# Why three particles under a bump are more than three resistors in parallel

**Student:** Three conducting particles join two nickel bumps. Each is a contact of radius $a$, so I take the resistance of one contact and divide by three. What is left to derive?

**Lecturer:** The part that comes from the contacts sharing the same metal. Current from one spot raises the potential at the others, and separate resistors in parallel have no such term. For $n$ spots scattered at random over a disc of radius $b$, we will find the mean resistance

$$R=\frac{\rho}{2na}+\frac{16\rho}{3\pi^2 b}\left(1-\frac1n\right).$$

**Student:** Under which premises?

**Lecturer:** These five.

1. Both conductors have the same uniform resistivity $\rho$ and fill half-spaces that face each other. The bumps are taken as having zero height, each flush with a thick, wide conductor of the same metal. The radius $b$ marks the footprint in which the particles lie.
2. Each particle is a flat circular spot of radius $a$ and zero thickness, through which metal meets metal. It adds no resistance of its own.
3. No current crosses the surfaces outside the spots.
4. The number $n$ is fixed, and the spot centres are independent and uniform over the disc. Layouts with two centres closer than a cut-off $s_0$ are left out, where $a\ll s_0\ll b$.
5. The current is steady, and $R$ is the voltage between the far ends of the two conductors divided by the total current $I$.

## One conductor at a time

**Student:** There are two conductors. Do I need to solve for both?

**Lecturer:** One is enough. Set the far potential to zero in the lower conductor and $U$ in the upper one. Reflect the system in the contact plane and replace each potential $\phi$ by $U-\phi$. The problem maps onto itself, so on the contact plane inside each spot $\phi=U-\phi$. Every spot is therefore at the same potential $V=U/2$, each conductor takes half the voltage, and

$$R=\frac{U}{I}.$$

Now look at the lower conductor. A current $dI$ entering at a surface point spreads over hemispheres of area $2\pi d^2$. The field at distance $d$ is $\rho\,dI/(2\pi d^2)$, and the potential is $\rho\,dI/(2\pi d)$. The field is radial, so along the surface it has no normal component, and premise 3 is met. By superposition, a current density $j$ entering through the spots gives at a surface point $x$

$$\phi(x)=\frac{\rho}{2\pi}\int\frac{j(x')}{|x-x'|}\,dA'.$$

## A single spot

**Student:** For one spot, I would spread the current evenly.

**Lecturer:** The spot has to be an equipotential, so we need a density that makes it one. Try, for unit current,

$$w(r)=\frac{1}{2\pi a\sqrt{a^2-r^2}},\qquad \int_0^a w\,2\pi r\,dr=1.$$

Pick any point $P$ inside the spot and use polar coordinates centred on $P$. The area element $t\,dt\,d\theta$ cancels the $1/t$ of the potential. What remains is the integral of $w$ along each chord through $P$, with the chord direction running over an angle $\pi$.

Let a chord have half-length $L$, and measure $u$ from its midpoint. The midpoint lies at distance $\sqrt{a^2-L^2}$ from the spot's centre, so $r^2=a^2-L^2+u^2$ and $a^2-r^2=L^2-u^2$. Hence

$$\int_{-L}^{L}\frac{du}{\sqrt{L^2-u^2}}=\pi$$

for every chord, whatever its length. The potential at $P$ is

$$\frac{\rho}{2\pi}\cdot\frac{1}{2\pi a}\cdot\pi\cdot\pi=\frac{\rho}{4a}.$$

**Student:** And $P$ has dropped out.

**Lecturer:** So the spot is an equipotential, and $w$ is the right density. One side contributes $\rho/(4a)$ and both sides together $\rho/(2a)$. Your parallel estimate is therefore $\rho/(2na)$, the first term of the result.

## Several spots

**Student:** With neighbours present, the density in each spot is distorted. Your $w$ is no longer the solution.

**Lecturer:** True, and we can avoid solving for the distortion. Let $j$ be the true density, $I_i$ the current through spot $i$, and $w_i$ the single-spot density placed on spot $i$. Since $\phi=V$ on spot $i$ and $w_i$ integrates to one,

$$V=\int w_i\,\phi\,dA=\int j(x')\left[\frac{\rho}{2\pi}\int\frac{w_i(x)}{|x-x'|}\,dA\right]dA'.$$

The bracket is the potential that $w_i$ alone would produce at $x'$. On spot $i$ it equals $\rho/(4a)$ everywhere, so that spot contributes $\rho I_i/(4a)$ however its current is distributed. The other spots contribute averages of inverse distance:

$$V=\frac{\rho I_i}{4a}+\frac{\rho}{2\pi}\sum_{j\ne i}h_{ij}I_j,\qquad \frac{1}{s_{ij}+2a}\le h_{ij}\le\frac{1}{s_{ij}-2a}.$$

Here $s_{ij}>2a$ is the distance between centres. Two points on different spots are between $s_{ij}-2a$ and $s_{ij}+2a$ apart, which gives the bounds.

**Student:** An average stays within such bounds if its weights are not negative. Could current flow backwards in part of a spot?

**Lecturer:** No. The potential is harmonic in the conductor, zero far away, and has zero normal derivative on the insulated surface. By the maximum principle its largest value is taken on the spots, where it is $V$. So current flows from the spots into the metal, and $j\ge0$.

**Student:** The currents $I_i$ are still unknown, and I cannot assume that they are equal.

**Lecturer:** Then let us bound how far they can differ. All terms in the equation for $V$ are non-negative, hence $I_i\le 4aV/\rho$ for every spot. Solve for $I_i$ and use this bound for the other currents:

$$0\le\frac{4aV}{\rho}-I_i\le\frac{4aV}{\rho}\cdot\frac{2a}{\pi}\sum_{j\ne i}h_{ij}.$$

With all spacings at least $s_0\gg a$ and $n$ fixed, the right side is $4aV/\rho$ times a factor at most of order $a/s_0$. All currents therefore agree to that order:

$$I_i=\frac{I}{n}\left[1+O(a/s_0)\right].$$

Now average the equation for $V$ over $i$. The first terms add up to $\rho I/(4na)$ exactly, because the currents sum to $I$. The unequal currents enter through the interaction terms, where they make a relative change at most of order $a/s_0$. By the bounds on $h_{ij}$, its replacement by $1/s_{ij}$ also makes a relative change at most of order $a/s_0$. With $R=U/I$ and $V=U/2$,

$$R_{\text{layout}}=\frac{\rho}{2na}+\frac{\rho}{\pi n^2}\sum_{i}\sum_{j\ne i}\frac{1}{s_{ij}}\left[1+O(a/s_0)\right].$$

The double sum counts each pair twice, once for each of its spots.

## The average over layouts

**Student:** You need the mean of $1/s$ for two random points in a disc. That is a fourfold integral.

**Lecturer:** It can be had by letting the disc grow. Define

$$W(b)=\iint\frac{dA\,dA'}{|x-x'|},$$

with both points in the disc of radius $b$. Widen the disc by $db$. To first order, the new pairs have one point in the added ring, of area $2\pi b\,db$, and the other in the old disc. Either point can be the one in the ring, so

$$dW=2\cdot 2\pi b\,db\cdot F(b),\qquad F(b)=\int\frac{dA'}{|x_{\text{rim}}-x'|}.$$

For $F$, use polar coordinates centred on the rim point, with $\theta$ measured from the diameter. The factor $t$ in the area element again cancels $1/t$, and the chord at angle $\theta$ has length $2b\cos\theta$:

$$F(b)=\int_{-\pi/2}^{\pi/2}2b\cos\theta\,d\theta=4b.$$

Then $dW/db=16\pi b^2$. Since $W(0)=0$, we get $W=16\pi b^3/3$. Division by the squared area gives the mean for independent points:

$$\left\langle\frac1s\right\rangle=\frac{W}{(\pi b^2)^2}=\frac{16}{3\pi b}.$$

**Student:** Here I object. Independent points can land on top of each other, and premise 4 throws those layouts out. Your mean includes them, and they have the largest $1/s$.

**Lecturer:** Then we bound what they contribute. Fix one point of a pair. The part of the mean of $1/s$ that comes from $s<s_0$ is at most

$$\frac{1}{\pi b^2}\int_0^{s_0}\frac{2\pi s\,ds}{s}=\frac{2s_0}{b^2}.$$

A layout can also be rejected because of some other pair. Each other pair is too close with probability at most $s_0^2/b^2$. With one point fixed, the mean of $1/s$ over the second is at most $2/b$, the value for a point at the disc's centre. So each other pair removes at most $2s_0^2/b^3$.

This product also holds when the two pairs share a point: fix the shared point, and the remaining two are independent. The fraction of layouts rejected is at most $n(n-1)s_0^2/(2b^2)$, which bounds the change from renormalising the mean. Altogether, for fixed $n$,

$$\left\langle\frac1s\right\rangle_{\text{allowed}}=\frac{16}{3\pi b}\left[1+O(s_0/b)\right].$$

**Student:** So a small $s_0$ helps here, while the spot interaction wanted $s_0$ large compared with $a$.

**Lecturer:** Both are met with $s_0=\sqrt{ab}$ when $a\ll b$. The relative corrections to the interaction term are then at most of order $\sqrt{a/b}$. The double sum has $n(n-1)$ terms with the same mean, so to leading order

$$R=\frac{\rho}{2na}+\frac{\rho}{\pi n^2}\,n(n-1)\,\frac{16}{3\pi b}
=\frac{\rho}{2na}+\frac{16\rho}{3\pi^2b}\left(1-\frac1n\right).$$

For $n=1$ the second term vanishes, as it must when there is no neighbour.

## Three spots between nickel bumps

**Student:** Now put in numbers: three spots of radius 1 µm, in a footprint of radius 10 µm.

**Lecturer:** We also need a resistivity. For the model metal of the nickel bumps I take an assumed value of 7 × 10⁻⁸ Ω m, so the resistances below belong to this model. The two terms are:

| Term | Resistance |
|---|---|
| Three separate spots, $\rho/(6a)$ | 11.7 mΩ |
| Interaction, $32\rho/(9\pi^2 b)$ | 2.52 mΩ |
| Sum | 14.2 mΩ |

The interaction supplies 17.8 % of the sum, a share that does not depend on $\rho$.

**Student:** But $a/b$ is 0.100 here. Is that small enough for a leading-order formula?

**Lecturer:** Let us test it on one definite layout. Put the three centres at the corners of an equilateral triangle of side $s$. By symmetry the currents are equal, and the equation for $V$ gives

$$R_\triangle=\frac{\rho}{6a}+\frac{2\rho}{3\pi}h,\qquad \frac{1}{s+2a}\le h\le\frac{1}{s-2a},$$

with no expansion in $a/s$. Choose $s=3\pi b/16$, which is 5.89 µm. Then $1/s$ equals the random mean $16/(3\pi b)$, and replacing $h$ by $1/s$ reproduces the sum in the table. The triangle fits inside the footprint, since its corners lie $s/\sqrt3$, or 3.40 µm, from its centre.

The bounds on $h$ place the resistance of this triangle between 13.5 and 15.5 mΩ.

**Student:** The lower bound is still above my parallel estimate of 11.7 mΩ.

**Lecturer:** So for this triangle the increase over three separate spots is proved without the expansion. For the random layouts, the leading-order mean is 14.2 mΩ.

The resistance $R$ is plotted here against the footprint radius $b$, for three spots of radius 1 µm and the assumed resistivity of 7 × 10⁻⁸ Ω m, with the triangle's side kept at $s=3\pi b/16$. As the footprint widens, the two bounds for the triangle close in on the leading-order mean. All three curves fall towards the value for three separate spots but stay above it over the range shown.

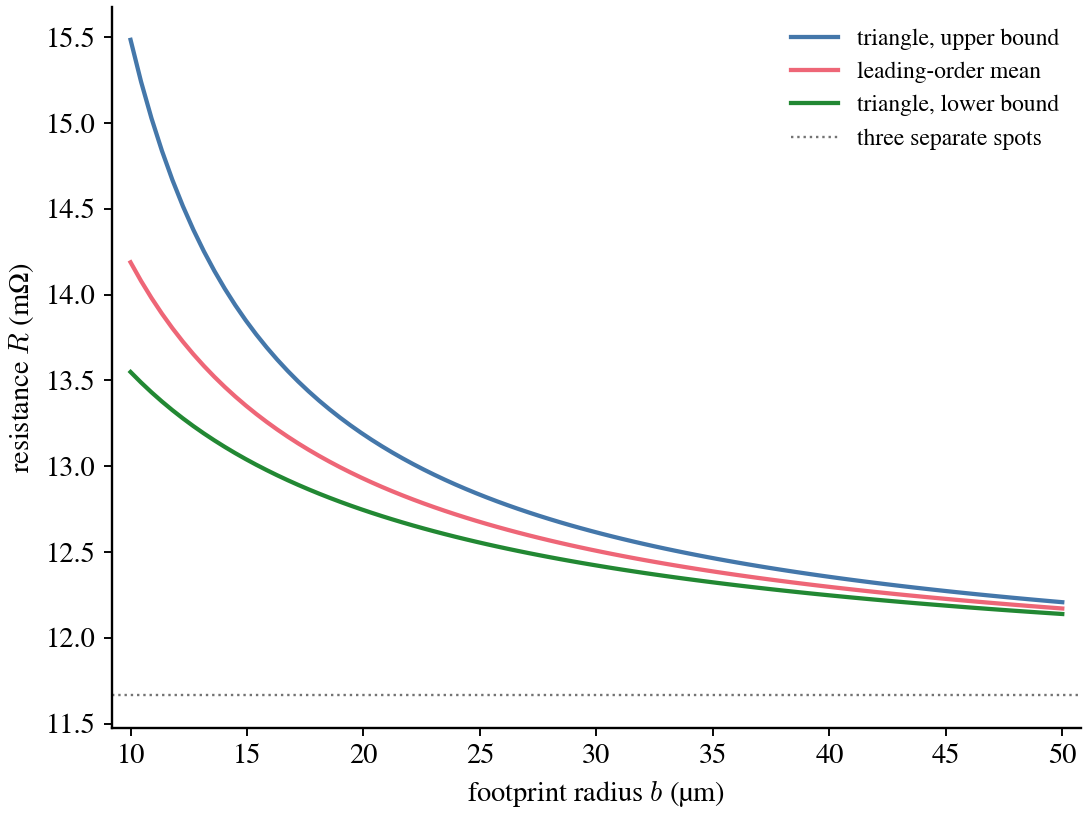

